# Light–current curve of a gain-guided diode laser: the premise of one spontaneous photon per mode

## Statement

Let $p$ be the mean photon number in the lasing mode of a diode laser in steady state. With linear gain and with spontaneous emission into the mode equal to the emission that one photon would stimulate, the drive current is

$$
I=\frac{q\gamma}{\beta}\left[\frac{(1+\xi)\,p\,(1+r+\beta p)}{1+p}-\xi\beta p\right],\qquad 
\xi=\frac{\beta N_{\rm tr}V}{\gamma\tau_{\rm sp}},\qquad r=\frac{\tau_{\rm sp}}{\tau_{\rm nr}} .
$$

The premise examined here is the second one. It holds for a mode with a real lateral field profile. A gain-guided mode has curved phase fronts, and its spontaneous emission is larger by a factor $K\ge 1$, the Petermann factor. The curve then becomes

$$
I=\frac{q\gamma}{\beta}\left[\frac{(1+\xi)\,p\,(1+r+\beta p)}{K+p}-\xi\beta p\right].
$$

To first order in $K-1$, the photon number at fixed current changes by

$$
\frac{\delta p}{p}=(K-1)\,S(p),\qquad 
S(p)=\frac{(1+\xi)(1+r+\beta p)}{(1+\xi)(1+r)-\xi\beta+\beta p(2+p)} .
$$

For a stripe guided by gain alone, with a parabolic gain profile, $K=\sqrt2$. With $\beta=$ 10⁻⁴ and the model parameters assumed below, the first correction to $p$ is 41.4 % at half the threshold current, 20.8 % at threshold and 0.00602 % at twice threshold.

## Symbols and conventions

- $q$ is the elementary charge, $\gamma$ the photon loss rate of the mode, and $V$ the active volume.
- $n$ is the number of carriers in $V$, and $n_{\rm tr}=N_{\rm tr}V$ is its value at transparency.
- $\tau_{\rm sp}$ and $\tau_{\rm nr}$ are the radiative and nonradiative lifetimes. Purely radiative decay means $r=0$.
- $\beta$ is defined by the gain: the net stimulated rate per photon is $G=\beta(n-n_{\rm tr})/\tau_{\rm sp}$.
- The fraction of spontaneous emission that enters the mode is $K\beta$. It equals $\beta$ if $K=1$, and $K\beta\le1$ is required.

The threshold current is a reference value. Gain equals loss at the carrier number

$$
n_{\rm th}=n_{\rm tr}+\frac{\gamma\tau_{\rm sp}}{\beta}=\frac{\gamma\tau_{\rm sp}}{\beta}(1+\xi),
$$

and $I_{\rm th}$ is the current that replaces the spontaneous and nonradiative losses at this carrier number:

$$
I_{\rm th}=q n_{\rm th}\left(\frac1{\tau_{\rm sp}}+\frac1{\tau_{\rm nr}}\right)=\frac{q\gamma}{\beta}(1+\xi)(1+r).
$$

This definition does not contain $K$.

The remaining premises are as follows. One mode lases, its shape is fixed along the curve, and its gain is linear in $n$. The lifetimes do not depend on $n$. The total spontaneous rate $n/\tau_{\rm sp}$ is not changed by $K$. The number $p$ counts the photons of this mode alone, without interference terms between it and other lateral modes.

## Where the premise enters

Steady state requires two balances, one for photons and one for carriers:

$$
\gamma p=G\,p+R,\qquad \frac Iq=\frac n{\tau_{\rm sp}}+\frac n{\tau_{\rm nr}}+G\,p ,
$$

where $R$ is the spontaneous rate into the mode. Linear gain fixes $G$ but leaves $R$ open. The premise closes the system. In a mode with a real profile, downward transitions occur at a rate proportional to $p+1$. Since the downward stimulated part of $Gp$ is $\beta np/\tau_{\rm sp}$, the term belonging to the "1" is

$$
R=\frac{\beta n}{\tau_{\rm sp}} .
$$

This is the one place where the premise is used. Dropping it means writing

$$
R=K\,\frac{\beta n}{\tau_{\rm sp}} .
$$

## Proof of the curve with $K$

Insert $G$ and $R$ into the photon balance and collect the terms with $n$:

$$
\frac{\beta n}{\tau_{\rm sp}}\,(p+K)=\gamma p+\frac{\beta n_{\rm tr}}{\tau_{\rm sp}}\,p=\gamma p(1+\xi).
$$

Hence

$$
n=\frac{\gamma\tau_{\rm sp}}{\beta}\,\frac{(1+\xi)p}{K+p}=n_{\rm th}\,\frac{p}{K+p}.
$$

The carrier number stays below $n_{\rm th}$ by the amount $n_{\rm th}K/(K+p)$. The spontaneous photons make up the missing gain.

The carrier balance is now a function of $p$. Its first two terms give

$$
\frac{n}{\tau_{\rm sp}}(1+r)=\frac{\gamma}{\beta}\,\frac{(1+\xi)(1+r)p}{K+p},
$$

and the stimulated term gives

$$
Gp=\gamma p\left[\frac{(1+\xi)p}{K+p}-\xi\right].
$$

Their sum, multiplied by $q$, is the stated curve. Setting $K=1$ returns the first formula of this entry.

### Inverse form

Let $x=I/I_{\rm th}$. Multiplying the curve by $K+p$ gives a quadratic equation for $p$:

$$
\beta p^2+Bp-x(1+\xi)(1+r)K=0,\qquad B=(1+\xi)(1+r)(1-x)-\xi\beta K .
$$

For $x>0$ the product of its roots is negative, so there is one positive root:

$$
p=\frac{-B+\sqrt{B^2+4\beta x(1+\xi)(1+r)K}}{2\beta}.
$$

### Jump and kink

As $p\to0$ the ratio $I/p$ tends to $(q\gamma/\beta)\,[(1+\xi)(1+r)/K-\xi\beta]$. As $p\to\infty$ it tends to $q\gamma$. The output per unit current therefore rises between the two branches by the factor

$$
J=\frac{1}{\beta}\left[\frac{(1+\xi)(1+r)}{K}-\xi\beta\right].
$$

For $K=1$ and $r=0$ this is $(1+\xi)/\beta-\xi$, which becomes $1/\beta$ in the limit $\xi\to0$.

At $I=I_{\rm th}$ the inverse form reads

$$
p_{\rm th}=\frac{1}{2}\left[\xi K+\sqrt{\xi^2K^2+\frac{4K(1+\xi)(1+r)}{\beta}}\right].
$$

For $\xi=r=0$ it reduces to $p_{\rm th}=\sqrt{K/\beta}$. In that case the same point is the steepest one of the log–log curve if $K\beta<1$. To show this, differentiate the logarithm of the current:

$$
\frac{d\ln I}{d\ln p}=1+\frac{\beta p}{1+\beta p}-\frac{p}{K+p}.
$$

A stationary value requires $\beta p/(1+\beta p)^2=Kp/(K+p)^2$. The positive square root of this condition is $\sqrt\beta\,(K+p)=\sqrt K\,(1+\beta p)$, with the solution $p=\sqrt{K/\beta}$. There the derivative equals $2s/(1+s)$ with $s=\sqrt{K\beta}$. This is below 1, the value at both ends of the curve, so the point is the minimum of $d\ln I/d\ln p$. The steepest slope of $\ln p$ against $\ln I$ is $(1+s)/(2s)$. A larger $K$ lowers this slope and moves the kink to a larger photon number.

## Proof of the first correction

Write the curve as $I=(q\gamma/\beta)F(p,K)$. At fixed current, $F$ is constant, so

$$
\frac{dp}{dK}=-\frac{\partial F/\partial K}{\partial F/\partial p}.
$$

The two derivatives are

$$
\frac{\partial F}{\partial K}=-\frac{(1+\xi)p(1+r+\beta p)}{(K+p)^2},
$$

$$
\frac{\partial F}{\partial p}=\frac{(1+\xi)(1+r)K-\xi\beta K^2+2\beta Kp+\beta p^2}{(K+p)^2}.
$$

The second is positive because $K\beta\le1$, so $p$ increases with current and with $K$. Setting $K=1$ in the quotient and dividing by $p$ gives $S(p)$.

Three cases show how the correction runs along the curve.

1. **Low current.** As $p\to0$, $S\to(1+\xi)(1+r)/[(1+\xi)(1+r)-\xi\beta]$. For $\xi=0$ this is 1, and the photon number rises by the fraction $K-1$.
2. **Threshold.** For $\xi=r=0$, $p=\beta^{-1/2}$ and $S=\tfrac12$. This agrees with the expansion $\sqrt{K/\beta}=\beta^{-1/2}[1+\tfrac12(K-1)+\dots]$.
3. **High current.** As $p\to\infty$, $pS\to1+\xi$. The correction tends to a fixed number of photons, $(1+\xi)(K-1)$, while $p$ itself grows without bound.

The third case holds for any $K$ with $K\beta\le1$, not just to first order. Expanding the curve for large $p$ gives

$$
\frac{I}{q\gamma}=p+(1+\xi)\left[\frac{1+r}{\beta}-K\right]+O\!\left(\frac1p\right),
$$

so replacing 1 by $K$ at fixed current adds $(1+\xi)(K-1)$ photons in the limit.

## The factor $K$ of a gain-guided stripe

### Excess emission from the mode profile

Take the time factor $e^{-i\omega t}$, so that gain means a negative imaginary part of the relative permittivity $\varepsilon(x)$. The lateral modes obey

$$
\psi_m''+\left[k_0^2\varepsilon(x)-\kappa_m^2\right]\psi_m=0 ,
$$

where $k_0$ is the vacuum wavenumber and $\kappa_m$ the propagation constant. Multiply the equation for $\psi_m$ by $\psi_l$, subtract the same expression with $m$ and $l$ exchanged, and integrate. For modes that vanish at infinity this leaves $(\kappa_m^2-\kappa_l^2)\int\psi_m\psi_l\,dx=0$. The orthogonality relation thus contains no complex conjugate.

A spontaneous source $s(x)$ consequently drives the amplitude of mode $\psi$ with the strength $\int\psi s\,dx/\int\psi^2dx$. Let the source be uncorrelated in space and of uniform strength $D$ across the mode, $\langle s^*(x)s(x')\rangle=D\,\delta(x-x')$. The mean square drive is then $D\int|\psi|^2dx/|\int\psi^2dx|^2$. The energy of unit amplitude is proportional to $\int|\psi|^2dx$, so the spontaneous rate is proportional to $DK$ with

$$
K=\frac{\left(\int|\psi|^2dx\right)^2}{\left|\int\psi^2dx\right|^2}\ge1 .
$$

A real $\psi$ gives $K=1$ and with it the one-photon rate. The profiles in the other two directions are taken as real, so they contribute a factor of 1.

### Parabolic gain profile

Let the gain peak at the stripe centre, and let the carriers that provide it lower the refractive index:

$$
\varepsilon(x)=\varepsilon_c+a(\alpha+i)x^2,\qquad a>0,\quad \alpha\ge0 .
$$

The number $\alpha$ measures index antiguiding, and $\alpha=0$ is guiding by gain alone. The trial function $\psi=e^{-\sigma x^2/2}$ has $\psi''=(\sigma^2x^2-\sigma)\psi$. It solves the mode equation if

$$
\sigma^2=-k_0^2a(\alpha+i),\qquad \operatorname{Re}\sigma>0 .
$$

The two Gaussian integrals are $\int|\psi|^2dx=\sqrt{\pi/\operatorname{Re}\sigma}$ and $|\int\psi^2dx|=\sqrt{\pi/|\sigma|}$. Therefore $K=|\sigma|/\operatorname{Re}\sigma$. With $2(\operatorname{Re}\sigma)^2=|\sigma|^2+\operatorname{Re}\sigma^2$ this becomes

$$
K^2=\frac{2}{1-\alpha/\sqrt{1+\alpha^2}}=2\sqrt{1+\alpha^2}\left(\sqrt{1+\alpha^2}+\alpha\right).
$$

The curvature $a$ has dropped out. For $\alpha=0$ the result is $K=\sqrt2$.

## Size in the stripe with $\beta=$ 10⁻⁴

The model stripe decays radiatively, $r=0$. Its assumed parameters are a photon loss rate of 5 × 10¹¹ s⁻¹, a radiative lifetime of 2 ns, a transparency density of 1.5 × 10¹⁸ cm⁻³ and an active volume of 8 × 10⁻¹² cm³. They give $\xi=$ 1.20 and $I_{\rm th}=$ 1.76 mA.

For guiding by gain alone, $K-1=$ 0.414. The table compares the first correction $(K-1)\,p\,S(p)$ with the full change found from the inverse form at the same current.

| $I/I_{\rm th}$ | $p$ for $K=1$ | first correction to $p$ | full change of $p$ |
|---|---|---|---|
| 0.5 | 1.00 | 0.414 | 0.414 |
| 1 | 149 | 31.0 | 28.3 |
| 2 | 2.20 × 10⁴ | 1.33 | 1.33 |

Of the three currents, the lowest has the largest relative correction and the highest has the smallest. At threshold the first correction exceeds the full change. The high-current limit of the change is 0.911 photons.

The relative change of $p$ at fixed current, caused by replacing $K=1$ with $K=\sqrt2$, is plotted against $I/I_{\rm th}$ for $\beta=$ 10⁻⁴, $\xi=$ 1.20 and $r=0$. It falls from nearly 41.4 % below threshold to almost zero above it, within a narrow range of current. The first correction follows the full change on both sides and lies visibly above it only around threshold.

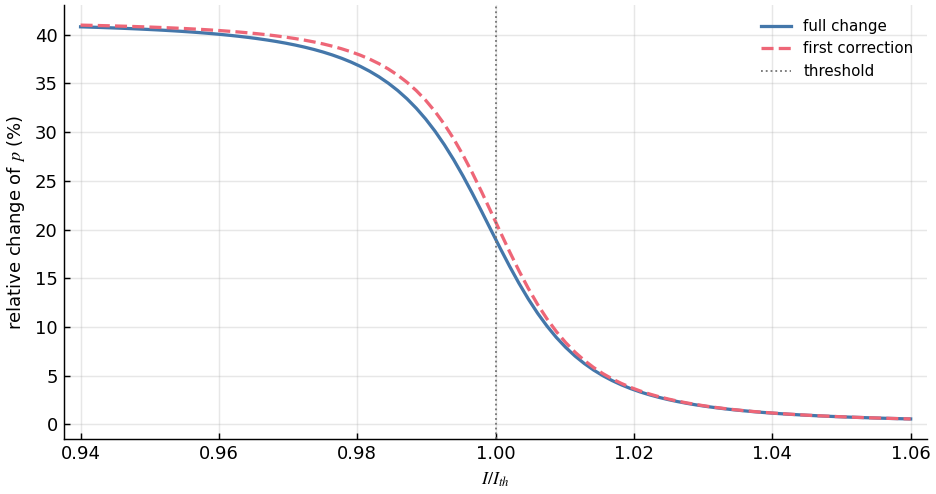

The jump between the two branches falls from 2.20 × 10⁴ for $K=1$ to 1.56 × 10⁴ for $K=\sqrt2$. Both values contain the factor set by $\xi$, and for comparison $1/\beta$ is 10000.

### With antiguiding

An assumed $\alpha=$ 3 gives $K=$ 6.24. At threshold the full curve then multiplies the photon number by 2.51, whereas the first correction would multiply it by 3.63. For this profile the formula with $K$ in the denominator replaces the expansion in $K-1$.

### If the spontaneous fraction is the given quantity

The numbers above assign 10⁻⁴ to the gain coefficient $\beta$. If a value $\beta_s$ is instead the fraction of spontaneous emission that enters the mode, then $\beta_s=K\beta$, and $\beta=\beta_s/K$ must be inserted in every formula, including $\xi$. The jump becomes

$$
J=\frac{(1+\xi)(1+r)}{\beta_s}-\xi .
$$

For $r=0$ and $\xi\to0$ it equals $1/\beta_s$ for every $K$. The kink then lies at $p_{\rm th}=K/\sqrt{\beta_s}$, so $K$ shifts the kink but leaves the height of the jump unchanged.